# The isoenthalpic–isobaric ensemble and its fluctuation formulas

## Premises and definitions

The system consists of $N\ge 2$ identical classical atoms of mass $m$ in a cubic box of variable volume $V$, on which a constant external pressure $P>0$ acts. Its energy is $E=K+U$. The kinetic energy is $K=\sum_i\mathbf p_i^2/2m$, and the potential energy $U(\mathbf r_1,\dots,\mathbf r_N;V)$ is bounded below by $-Nu_0$ with a constant $u_0$. Boltzmann's constant is $k$, and $\nu=3N/2$ is half the number of momentum components.

The isoenthalpic–isobaric ensemble gives equal weight to all microstates, the volume included, in which $E+PV$ has a prescribed value $H$, the enthalpy. Its density $\rho$ with respect to the measure $d\mu$ is

$$\rho=\frac{\delta(H-E-PV)}{\Omega},\qquad \Omega=\int d\mu\,\delta(H-E-PV),\qquad d\mu=\frac{dV\,d^{3N}r\,d^{3N}p}{V_0\,N!\,h^{3N}}. \tag{1}$$

Here $h$ is Planck's constant and $V_0$ is a fixed reference volume that cancels from every average. The entropy is defined from the enclosed phase volume, with $\Theta$ the unit step:

$$S(H,P,N)=k\ln\Phi,\qquad \Phi=\int d\mu\,\Theta(H-E-PV),\qquad \Omega=\frac{\partial\Phi}{\partial H}. \tag{2}$$

The step function confines the volume to $V\le(H+Nu_0)/P$, so $\Phi$ is finite. The enthalpy is taken large enough that $\Phi>0$.

Averages are written $\langle A\rangle$, with $\bar V=\langle V\rangle$, $\delta A=A-\langle A\rangle$ and $\delta A^2=(\delta A)^2$. All derivatives are taken at fixed $N$. The temperature, the isobaric heat capacity, the volume expansion coefficient and the adiabatic compressibility are defined by

$$\frac1T=\Big(\frac{\partial S}{\partial H}\Big)_P,\quad \frac1{C_P}=\Big(\frac{\partial T}{\partial H}\Big)_P,\quad \alpha=\frac1{\bar V}\Big(\frac{\partial\bar V}{\partial T}\Big)_P,\quad \kappa_S=-\frac1{\bar V}\Big(\frac{\partial\bar V}{\partial P}\Big)_S, \tag{3}$$

at states where $(\partial T/\partial H)_P\ne0$. Two further premises are used where they are named.

**(L) Large system with normal fluctuations.** At fixed $P$, and for $H/N$ in an interval around the state considered, $T$, $\bar V/N$, $C_P/N$, $\alpha$ and $\kappa_S$ tend to finite smooth functions of $H/N$ as $N\to\infty$, the first three with positive limits. In the same interval $\langle\delta K^4\rangle$ and $\langle\delta V^4\rangle$ are $O(N^2)$, and $\langle K^{-4}\rangle$ is $O(N^{-4})$.

**(E) Ergodicity.** Time averages of the piston dynamics defined below equal microcanonical averages over the surface on which its Hamiltonian is constant.

## Statement

**I. Thermodynamics.** For each $N\ge2$,

$$\Big(\frac{\partial S}{\partial P}\Big)_H=-\frac{\bar V}{T},\qquad dH=T\,dS+\bar V\,dP,\qquad \langle K\rangle=\nu kT. \tag{4}$$

**II. Fluctuation identities at finite size.** For each $N\ge2$,

$$\begin{aligned}(\nu-1)\Big\langle\frac{\delta V^2}{K}\Big\rangle&=\bar V\kappa_S,\\ (\nu-1)\Big\langle\frac{\delta K^2}{K}\Big\rangle&=\nu kT\Big(1-\frac{\nu k}{C_P}\Big),\\ (\nu-1)\Big\langle\frac{\delta K\,\delta V}{K}\Big\rangle&=-\nu kT\,\frac{\bar V\alpha}{C_P}.\end{aligned} \tag{5}$$

**III. Fluctuation formulas for large $N$.** Under (L),

$$\begin{aligned}\langle\delta V^2\rangle&=kT\,\bar V\kappa_S,\\ \langle\delta K^2\rangle&=\frac{3N}{2}(kT)^2\Big(1-\frac{3Nk}{2C_P}\Big),\\ \langle\delta K\,\delta V\rangle&=-\frac{3N}{2}(kT)^2\,\frac{\bar V\alpha}{C_P}.\end{aligned} \tag{6}$$

The right-hand sides are of order $N$, and the remainders are at most of order $N^{1/2}$.

**IV. Piston dynamics.** Andersen's dynamics uses the scaled positions $\mathbf s_i=V^{-1/3}\mathbf r_i$ and their conjugate momenta $\boldsymbol\pi_i=V^{1/3}\mathbf p_i$. The volume is a further coordinate, with conjugate momentum $\Pi$ and inertia $M>0$. The Hamiltonian is

$$\mathcal H=\sum_i\frac{\boldsymbol\pi_i^2}{2mV^{2/3}}+U(V^{1/3}\mathbf s;V)+PV+K_{\mathrm p},\qquad K_{\mathrm p}=\frac{\Pi^2}{2M}. \tag{7}$$

Under (E) it samples the ensemble (1) at the enthalpy $H=\mathcal H-K_{\mathrm p}$, which fluctuates with the piston energy $K_{\mathrm p}$. Let $\langle\cdot\rangle_{\mathrm A}$ denote its time averages, and define $T_{\mathrm A}$ by $\langle K\rangle_{\mathrm A}=\nu kT_{\mathrm A}$. Then

$$\langle K_{\mathrm p}\rangle_{\mathrm A}=\tfrac12kT_{\mathrm A},\qquad \langle\delta H^2\rangle_{\mathrm A}\to\tfrac12(kT)^2,\qquad T-T_{\mathrm A}\simeq\frac{kT}{2C_P}, \tag{8}$$

where $T$ and $C_P$ are taken at $H=\mathcal H$. The first relation holds at finite $N$. The other two hold under (L) to leading order, and to that order the formulas (6) hold for the time averages as well.

## Proof

### Step 1. Integration over the momenta

For given positions and volume, the step function in (2) admits the momenta whose kinetic energy is less than $H-U-PV$. From here on, in averages over (1), $K$ stands for the value that the delta function assigns to the kinetic energy:

$$K=H-U-PV,\qquad \frac{\partial K}{\partial H}=1,\qquad \frac{\partial K}{\partial P}=-V.$$

The admitted momenta fill a ball of dimension $2\nu$ and radius $\sqrt{2mK}$, whose volume is $(2\pi mK)^\nu/\Gamma(\nu+1)$. Collect the constants in the measure $d\sigma=(2\pi m)^\nu\,dV\,d^{3N}r/(V_0N!\,h^{3N})$, which depends on neither $H$ nor $P$. Then

$$\Phi=\frac1{\Gamma(\nu+1)}\int_{K>0}K^\nu\,d\sigma,\qquad \Omega=\frac1{\Gamma(\nu)}\int_{K>0}K^{\nu-1}\,d\sigma. \tag{9}$$

The same momentum integration applies when the integrand contains a function $A$ of the positions, the volume and $K$. Hence

$$\langle A\rangle=\frac{\int_{K>0}A\,K^{\nu-1}\,d\sigma}{\int_{K>0}K^{\nu-1}\,d\sigma}. \tag{10}$$

Since $\nu\ge3$, the powers $K^\nu$ and $K^{\nu-1}$ vanish on the boundary $K=0$. Differentiation with respect to $H$ or $P$ therefore produces no boundary term.

### Step 2. Derivatives of the entropy

By (2) and (3), $1/T=k\Omega/\Phi$. Dividing the two integrals in (9) and using $\Gamma(\nu+1)=\nu\Gamma(\nu)$ gives

$$kT=\frac\Phi\Omega=\frac{\langle K\rangle}{\nu}.$$

Differentiating $\Phi$ with respect to the pressure gives

$$\frac{\partial\Phi}{\partial P}=-\frac1{\Gamma(\nu)}\int_{K>0}V K^{\nu-1}\,d\sigma=-\Omega\bar V,$$

so that $(\partial S/\partial P)_H=-k\Omega\bar V/\Phi=-\bar V/T$. The two derivatives combine to $dS=(dH-\bar V\,dP)/T$, which proves I.

The entropy can also be defined from the normalisation of (1), as $k\ln(\varepsilon\Omega)$ with a fixed energy $\varepsilon$. Because $\Omega=\Phi/kT$, this equals $S+k\ln(\varepsilon/kT)$, and its derivative with respect to $H$ is $(1-k/C_P)/T$. Under (L) the temperatures of the two conventions thus differ by a fraction of order $1/N$.

### Step 3. Derivatives of averages

Let $D$ be a derivative along any direction in the $(H,P)$ plane. It acts on the weight in (10) as $DK^{\nu-1}=(\nu-1)K^{\nu-1}(DK)/K$. The quotient rule gives

$$D\langle A\rangle=\langle DA\rangle+(\nu-1)\Big[\Big\langle A\,\frac{DK}{K}\Big\rangle-\langle A\rangle\Big\langle\frac{DK}{K}\Big\rangle\Big]=\langle DA\rangle+(\nu-1)\Big\langle\delta A\,\frac{DK}{K}\Big\rangle. \tag{11}$$

By (4), a change at constant entropy has $dH=\bar V\,dP$. The derivative with respect to $P$ at constant $S$ is therefore $D=\partial/\partial P+\bar V\,\partial/\partial H$, and for it $DK=-V+\bar V=-\delta V$. Take $A=V$, which is an integration variable, so that $DV=0$. Equation (11) becomes

$$-\bar V\kappa_S=-(\nu-1)\Big\langle\frac{\delta V^2}{K}\Big\rangle,$$

the first line of (5).

For the other two lines, divide $\langle K\rangle=K-\delta K$ by $K$:

$$\frac{\nu kT}{K}=1-\frac{\delta K}{K}. \tag{12}$$

Multiplying by $\delta A$ and averaging, with $\langle\delta A\rangle=0$, gives $\nu kT\langle\delta A/K\rangle=-\langle\delta A\,\delta K/K\rangle$. Now take $D=\partial/\partial H$ at fixed $P$, for which $DK=1$. Equation (11) reads

$$\frac{\partial\langle A\rangle}{\partial H}=\Big\langle\frac{\partial A}{\partial H}\Big\rangle-\frac{\nu-1}{\nu kT}\Big\langle\frac{\delta A\,\delta K}{K}\Big\rangle.$$

For $A=K$ the left side is $\nu k\,\partial T/\partial H=\nu k/C_P$ and the first term on the right is 1. Solving for the last average gives the second line of (5). For $A=V$ the left side is $(\partial\bar V/\partial T)_P(\partial T/\partial H)_P=\bar V\alpha/C_P$ and the first term on the right is 0. This gives the third line and proves II.

### Step 4. The large system

Let each of $A$ and $B$ be $K$ or $V$. Multiply (12) by $\delta A\,\delta B$ and average:

$$\langle\delta A\,\delta B\rangle=\nu kT\Big\langle\frac{\delta A\,\delta B}{K}\Big\rangle+\Big\langle\frac{\delta A\,\delta B\,\delta K}{K}\Big\rangle. \tag{13}$$

Hölder's inequality for four factors bounds the last term:

$$\Big|\Big\langle\frac{\delta A\,\delta B\,\delta K}{K}\Big\rangle\Big|\le\big[\langle\delta A^4\rangle\langle\delta B^4\rangle\langle\delta K^4\rangle\langle K^{-4}\rangle\big]^{1/4}.$$

By (L) the bracket is $O(N^{2+2+2-4})=O(N^2)$, so the bound is $O(N^{1/2})$. The first term on the right of (13) is $kT\,\nu/(\nu-1)$ times the corresponding right-hand side of (5), which is of order $N$. Replacing $\nu/(\nu-1)$ by 1 changes this term by $O(1)$. Inserting $\nu=3N/2$ yields (6) and proves III.

### Step 5. The piston

Hamilton's equations for (7) are

$$\dot{\mathbf s}_i=\frac{\boldsymbol\pi_i}{mV^{2/3}},\qquad \dot{\boldsymbol\pi}_i=-\frac{\partial U}{\partial\mathbf s_i},\qquad \dot V=\frac\Pi M,\qquad \dot\Pi=\frac{2K}{3V}-\Big(\frac{\partial U}{\partial V}\Big)_{\mathbf s}-P,$$

where $K$ is the first term of (7), the kinetic energy of the atoms. The flow conserves $\mathcal H=E+PV+K_{\mathrm p}$ and, by Liouville's theorem, the measure $d^{3N}s\,d^{3N}\pi\,dV\,d\Pi$. At fixed $V$ the rescaling of the positions and of the momenta gives the factors $V^{-N}$ and $V^{N}$, which cancel. This measure is therefore proportional to $d\mu\,d\Pi$, and under (E) the sampled distribution is proportional to

$$\delta(\mathcal H-K_{\mathrm p}-E-PV)\,d\mu\,d\Pi.$$

For each value of $\Pi$ this is the ensemble (1) with $H=\mathcal H-K_{\mathrm p}$. The inertia $M$ sets the scale of $\Pi$ and cancels from the distribution of $K$, $V$ and $K_{\mathrm p}$.

The moments of the piston energy follow from Euler's beta integral. A variable $x$ between 0 and 1 with density proportional to $x^{\lambda_1-1}(1-x)^{\lambda_2-1}$ has

$$\langle x\rangle=\frac{\lambda_1}{\lambda_1+\lambda_2},\qquad \langle x^2\rangle=\frac{\lambda_1(\lambda_1+1)}{(\lambda_1+\lambda_2)(\lambda_1+\lambda_2+1)}. \tag{14}$$

The atomic momenta contribute a measure proportional to $K^{\nu-1}dK$, and the piston momentum one proportional to $K_{\mathrm p}^{-1/2}dK_{\mathrm p}$. For given positions and volume the sum $Q=K+K_{\mathrm p}=\mathcal H-U-PV$ is fixed. The fraction $x=K_{\mathrm p}/Q$ thus has the beta density with $\lambda_1=1/2$ and $\lambda_2=\nu$, independently of $Q$. Applying (14) to $x$ and to $1-x$ and forming ratios eliminates the moments of $Q$:

$$\langle K_{\mathrm p}\rangle_{\mathrm A}=\frac{\langle K\rangle_{\mathrm A}}{2\nu},\qquad \langle K_{\mathrm p}^2\rangle_{\mathrm A}=\frac{3\langle K^2\rangle_{\mathrm A}}{4\nu(\nu+1)}.$$

The first of these is $\langle K_{\mathrm p}\rangle_{\mathrm A}=kT_{\mathrm A}/2$.

Since $Q\le\mathcal H+Nu_0=O(N)$ and $\langle x^j\rangle=O(N^{-j})$, every moment of $K_{\mathrm p}$ stays bounded as $N$ grows. The piston therefore displaces $H/N$ by an amount of order $1/N$. By (4), $T_{\mathrm A}$ is the mean of $T(\mathcal H-K_{\mathrm p},P)$. Expansion to first order in $K_{\mathrm p}$ gives $T_{\mathrm A}\simeq T-\langle K_{\mathrm p}\rangle_{\mathrm A}/C_P$, the third relation in (8).

By the law of total covariance, a covariance of the time series is the mean of the covariances at fixed $H$ plus the covariance of the means at fixed $H$. Under (L) the first part has the leading term (6). In the second part the means of $K$ and $V$ vary with $H$ with the slopes $\nu k/C_P$ and $\bar V\alpha/C_P$, both $O(1)$, so this part is $O(1)$. Hence (6) holds for the time averages.

It follows that $\langle K^2\rangle_{\mathrm A}/\nu^2\to(kT)^2$ and $\langle K_{\mathrm p}^2\rangle_{\mathrm A}\to\tfrac34(kT)^2$. Because $\delta H=-\delta K_{\mathrm p}$, the variance of the enthalpy tends to $\tfrac34(kT)^2-\tfrac14(kT)^2=\tfrac12(kT)^2$. This proves IV.

In a periodic box with a translation-invariant $U$, the sum $\sum_i\boldsymbol\pi_i$ is conserved too, and (E) is to be imposed on the surface where this sum vanishes. The scaled centre of mass is then fixed, which affects no translation-invariant average. The constraint adds the factor $\delta^3(\sum_i\boldsymbol\pi_i)=V^{-1}\delta^3(\sum_i\mathbf p_i)$ to the measure. It removes three momentum components and multiplies $d\sigma$ by a factor proportional to $1/V$, which depends on neither $H$ nor $P$. Steps 1 to 5 then hold for $N\ge3$ with $\nu=3(N-1)/2$, and the leading terms (6) are unchanged.

## Consequences

### Response functions from fluctuations

Solving (6) for the response functions gives, with $kT=\langle K\rangle/\nu$,

$$\kappa_S=\frac{\langle\delta V^2\rangle}{kT\bar V},\qquad C_P=\frac{\nu k}{1-\langle\delta K^2\rangle/[\nu(kT)^2]},\qquad \alpha=-\frac{C_P\,\langle\delta K\,\delta V\rangle}{\nu(kT)^2\,\bar V}. \tag{15}$$

The isothermal compressibility $\kappa_T=-\bar V^{-1}(\partial\bar V/\partial P)_T$ follows from these three. The differential in (4) gives the Maxwell relation $(\partial T/\partial P)_S=(\partial\bar V/\partial S)_P=T\bar V\alpha/C_P$. Inserting it into the chain rule $(\partial\bar V/\partial P)_S=-\bar V\kappa_T+\bar V\alpha\,(\partial T/\partial P)_S$ gives

$$\kappa_S=\kappa_T-\frac{T\bar V\alpha^2}{C_P}. \tag{16}$$

At fixed temperature instead of fixed enthalpy, the weight is $e^{-(E+PV)/kT}$. The momenta are then independent Gaussian variables, independent of $V$, so $\langle\delta K^2\rangle=\nu(kT)^2$ and $\langle\delta K\,\delta V\rangle=0$. Differentiating $\bar V$ with respect to $P$ gives $\langle\delta V^2\rangle=kT\bar V\kappa_T$. Comparison with (6) shows that fixing the enthalpy multiplies the volume variance by $\kappa_S/\kappa_T$ and the kinetic-energy variance by $1-\nu k/C_P$. It also creates a covariance of $K$ and $V$ whose sign is opposite to that of $\alpha$.

### The ideal gas at finite size

For $U=0$ the positions contribute $V^N$ to (9). With $a=\nu+N+1$,

$$\Phi\propto\int_0^{H/P}V^N(H-PV)^\nu\,dV\propto\frac{H^a}{P^{N+1}}.$$

Equations (3) and (4) give $kT=H/a$, $\bar V=(N+1)kT/P$, $C_P=ak$ and $\alpha=1/T$. At constant entropy $H\propto P^{(N+1)/a}$, so $\bar V\propto P^{-\nu/a}$ and $\kappa_S=\nu/(aP)$.

By (10), $x=PV/H$ has the beta density with $\lambda_1=N+1$ and $\lambda_2=\nu$. Equation (14) then gives

$$\langle\delta V^2\rangle=\frac{H^2}{P^2}\,\frac{\nu(N+1)}{a^2(a+1)}=\frac{a}{a+1}\,kT\bar V\kappa_S.$$

Since $\delta K=-P\,\delta V$ here, the other two moments also equal their values in (6) times $a/(a+1)$. For this gas the relative remainder of (6) is thus $-1/(a+1)$, of order $1/N$.

## Numerical illustration: a model of liquid aluminium

Take $N$ = 500 atoms of liquid aluminium at the temperature $T_r$ = 1000 K and the pressure $P_r$ = 0.1 MPa, with $\nu=3N/2$. The melt is represented by a model liquid with four assumed parameters at this state:

- volume per atom $v$ = 19 Å³;
- heat capacity per atom $C_P/(Nk)$ = 3.8;
- expansion coefficient $\alpha$ = 1.2 × 10⁻⁴ K⁻¹;
- isothermal compressibility $\kappa_T$ = 0.025 GPa⁻¹.

All results below belong to this model. The atomic mass cancels from (10) and is not needed. The volume is $V_r=Nv$ = 9500 Å³, and (16) gives $\kappa_S$ = 0.0198 GPa⁻¹. These values fix the right-hand sides of (6).

To evaluate the left-hand sides directly, let the configurations of the model at volume $V$ be distributed over $U>U_0(V)$ with a density proportional to $e^{bV}[U-U_0(V)]^{q-1}$, where $b$ and $q$ are constants and

$$U_0(V)=(kbT_r-P_r)(V-V_r)+\frac{(V-V_r)^2}{2V_r\kappa_T}.$$

Put $W=H-PV-U_0(V)$, $c=\nu+q$ and $x=K/W$. Then $U-U_0=(1-x)W$, and the weight in (10) factorises into

$$e^{bV}W^{c-1}\,dV\;\cdot\;x^{\nu-1}(1-x)^{q-1}\,dx. \tag{17}$$

Likewise $\Phi\propto\int e^{bV}W^c\,dV$. For large $N$, Laplace's method evaluates this integral at the maximum of its integrand, which gives

$$kT=\frac Wc,\qquad P=kbT-U_0'(V),\qquad E=ckT+U_0(V).$$

This equation of state has the volume $V_r$ and the compressibility $\kappa_T$ at $(T_r,P_r)$. Its expansion coefficient is $kb\kappa_T$, and its isochoric heat capacity is $C_V=ck$. With the thermodynamic relation $C_V=C_P-T_rV_r\alpha^2/\kappa_T$, the assumed parameters require $b=\alpha/(k\kappa_T)$ = 0.348 Å⁻³ and $c/N$ = 3.01, so that $q>0$. The state has the enthalpy $H=P_rV_r+ckT_r$.

The moments of $x$ in (17) follow from (14):

$$\langle K\rangle=\frac\nu c\langle W\rangle,\qquad \langle K^2\rangle=\frac{\nu(\nu+1)}{c(c+1)}\langle W^2\rangle,\qquad \langle\delta K\,\delta V\rangle=\frac\nu c\langle\delta W\,\delta V\rangle.$$

The remaining averages are single integrals over $V$. Quadrature at this enthalpy gives the temperature $\langle K\rangle/(\nu k)$ = 999.8 K and the last column of the table.

| Moment | Formula (6) | Quadrature of (17) |
|---|---|---|
| $\langle\delta V^2\rangle$ in Å⁶ | 2595 | 2595 |
| $\langle\delta K^2\rangle$ in eV² | 3.371 | 3.368 |
| $\langle\delta K\,\delta V\rangle$ in eV Å³ | −38.78 | −38.74 |

The two columns agree to better than 1 %. Inserted into (15), the integrated moments return $\kappa_S$ = 0.0198 GPa⁻¹, $C_P/(Nk)$ = 3.80 and $\alpha$ = 1.20 × 10⁻⁴ K⁻¹.

By (6), the root-mean-square fluctuation of the volume is 0.536 % of its mean, and that of the instantaneous kinetic temperature $K/(\nu k)$ is 28.4 K. The correlation coefficient of $K$ and $V$ is −0.415. The variances of $V$ and $K$ are 0.791 and 0.605 times their values at fixed temperature.

The reduction of the volume variance by the factor $\kappa_S/\kappa_T$ can be seen in the distribution of $V$, plotted for $N$ = 500 atoms at $P_r$ = 0.1 MPa and the enthalpy of the state with $T_r$ = 1000 K. The normalised volume factor $e^{bV}W^{c-1}$ of (17) nearly coincides with a Gaussian centred on $V_r$ whose standard deviation, 50.9 Å³, comes from (6). At the fixed temperature $T_r$ the distribution is wider, with a standard deviation of 57.3 Å³.

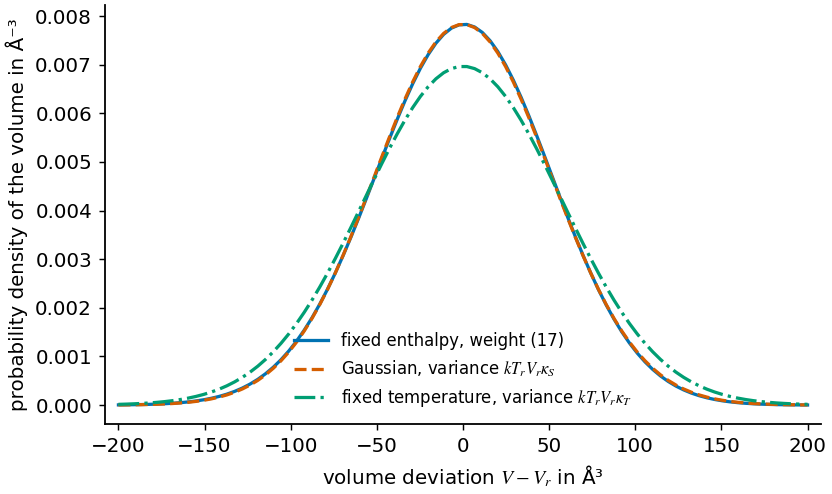

By (8), an Andersen piston attached to this system carries a mean energy of 43.1 meV. It makes the enthalpy fluctuate with a standard deviation of 60.9 meV, and at $\mathcal H=H$ it lowers the kinetic temperature by 0.263 K.